**Inverse problem: Rashba parameters from two Fermi contours**

**Model and conventions**
- System: a model heavy-metal monolayer on a silicon surface, with one isotropic surface band and m* > 0.
- H = ħ²k²/2m* + α(σ_x k_y − σ_y k_x). σ: Pauli matrices. z: surface normal. E = 0 at the crossing, k = 0.

**Data** (made for the exercise, rounded; ± is one standard error, errors independent)
- Fermi contour radii: k_o = 0.203 and k_i = 0.018, each ± 0.003 Å⁻¹.
- Band minimum below E_F: W = 93 ± 3 meV.
- On the +k_x axis ⟨σ_y⟩ > 0 on both contours. These signs are taken as certain.

Find α, m*, the position of the crossing and the density of states at E_F.

**1. Spectrum and spin**
The operator (σ_x k_y − σ_y k_x)/k has eigenvalues s = ±1, so
E_s = ħ²k²/2m* + sαk.
On the +k_x axis it equals −σ_y, hence ⟨σ_y⟩ = −s. The data give s = −1 on both contours.

With k₀ = m*|α|/ħ² and E_R = m*α²/2ħ², completing the square gives
E + E_R = ħ²(k + s k₀ sgn α)²/2m*.
The minimum is −E_R, so W = E_F + E_R = ħ²q²/2m*, which defines q > 0.
- E_F > 0: radii q + k₀ and q − k₀, on different branches, with opposite spins.
- −E_R < E_F < 0: radii k₀ + q and k₀ − q, both on the lower branch, with equal spins.

Equal spins select the second case. The lower branch has sα < 0, so s = −1 gives α > 0.

**2. Inversion**
k₀ = (k_o + k_i)/2 = 0.1105 Å⁻¹
q = (k_o − k_i)/2 = 0.0925 Å⁻¹
m* = ħ²q²/2W
α = ħ²k₀/m* = 2Wk₀/q²
E_R = Wk₀²/q²
The crossing lies above E_F by Δ = E_R − W = Wk_ok_i/q².

Opposite spins would interchange k₀ and q, and the same radii would give |α| = 2Wq/k₀² = 1.41 eV Å. The spin data decide between the two values.

With equal spins the band of states with σ_y = +1 meets E_F at k_x = k_i and k_o, with opposite spins (and α > 0) at −k_i and k_o. Both bands are plotted along the k_x axis for the same data, k_o = 0.203 Å⁻¹, k_i = 0.018 Å⁻¹ and W = 93 meV. They have equally deep minima, but at k_x = 0, where the branches cross, the first lies above E_F and the second below.

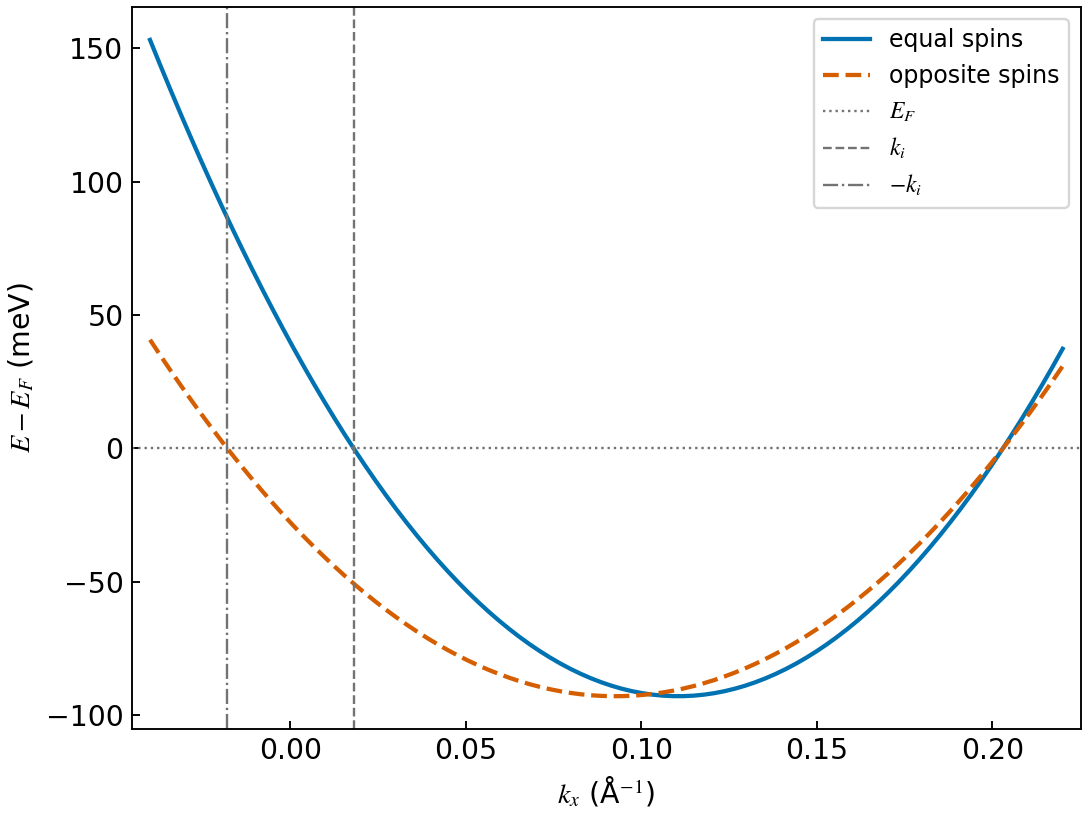

**3. Density of states**
Each k-state of a branch counts once. Between minimum and crossing the filled ring holds, per area,
n = (k_o² − k_i²)/4π = k₀q/π.
With dq/dE = m*/ħ²q,
D = dn/dE = (m*/πħ²)√(E_R/(E + E_R)).
At E_F this is D = k₀q/2πW.
Above the crossing n = (k_o² + k_i²)/4π = (q² + k₀²)/2π, so D = m*/πħ².

**4. Errors, to first order**
δk₀ = (δk_o + δk_i)/2 and δq = (δk_o − δk_i)/2. Equal, independent errors σ_k make these uncorrelated, each with variance σ_k²/2. Write w = σ_W/W. Then
(σ_α/α)² = w² + (σ_k²/2)(1/k₀² + 4/q²)
(σ_m/m*)² = w² + 2σ_k²/q²
(σ_D/D)² = w² + (σ_k²/2)(1/k₀² + 1/q²)
σ_Δ² = (wΔ)² + 2E_R²σ_k²(1/k₀² + 1/q²)

As E_F approaches the crossing from below, q → k₀ and Δ → 0, but σ_Δ → 2E_Rσ_k/k₀. The relative error of Δ diverges, while that of α stays finite.

**5. Results**
- α = 2.40 ± 0.14 eV Å
- m* = 0.351 ± 0.020 electron masses
- E_R = 132.7 meV
- Δ = 39.7 ± 8.0 meV
- D(E_F) = 1.75 ± 0.08 eV⁻¹ nm⁻²